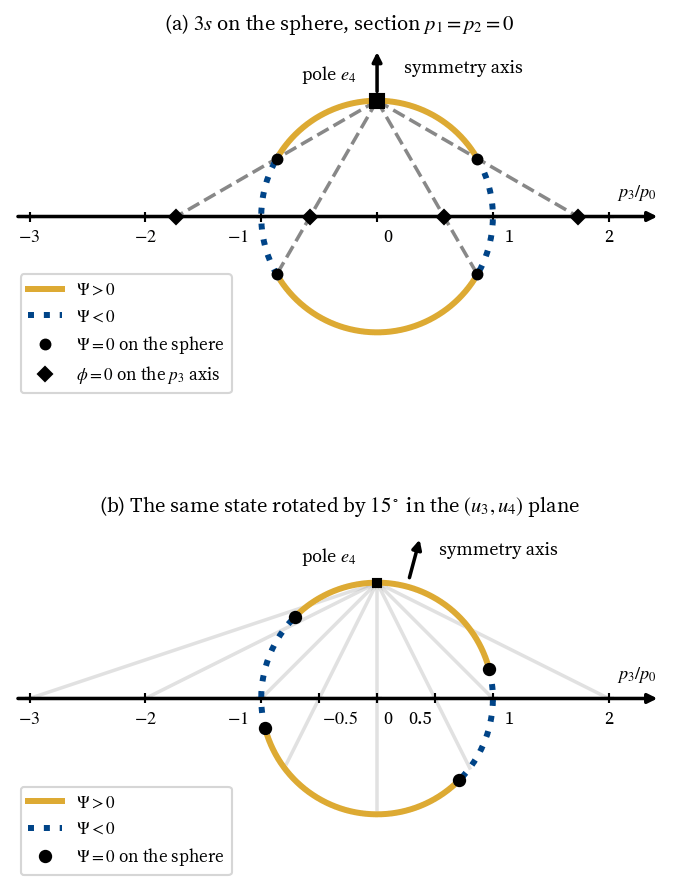

# Prediction: a 60° turn empties the nucleus

The circles show the $3s$ state of a one-electron atom (spinless, non-relativistic electron, point nucleus), cut along $p_1=p_2=0$. Lines from the pole $e_4$ link each momentum $p_3$ to a point on the circle. The scale $p_0$ is fixed by the energy, $E=-p_0^2/2\mu$, with $\mu$ the reduced mass. The colours give the sign of $\Psi$, the momentum wavefunction $\phi$ multiplied by a positive factor proportional to $(p^2+p_0^2)^2$.

Panel (b) turns the state by 15°. The energy stays the same, because the pure $1/r$ attraction has this four-dimensional symmetry. **What if the turn were larger?**

## Bring a node to the pole

In (a), the upper left black dot stands at half the circle's radius above the axis. Its angle from the pole therefore has cosine $1/2$, and a clockwise turn of 60° carries it onto the black square.

I predict that the opposite dot then lands at the bottom, at $p_3=0$. The other two land on places already marked in (a), so two of the four diamonds there remain correct. Follow the dashed lines to find which.

## Read the density at the nucleus

The pole stands for infinite momentum, and the large-momentum tail of $\phi$ carries the sharp cusp of the wavefunction at the nucleus. The strength of its $p^{-4}$ part is proportional to the wavefunction there, and also to $\Psi$ at the pole. With a node on the square, the electron density at the nucleus should vanish.

For smaller turns it can be estimated. On the circle $\Psi\propto4\cos^2\theta-1$, where $\theta$ is the angle from the symmetry axis. At the pole $\theta$ equals the turn $\alpha$, so relative to $3s$

$$\frac{\rho(0)}{\rho_{3s}(0)}=\left(\frac{4\cos^2\alpha-1}{3}\right)^2 .$$

Panel (b) thus keeps about 83% of the original density at the nucleus. At 45° only one ninth should remain, and at 60° none, all at one unchanged energy.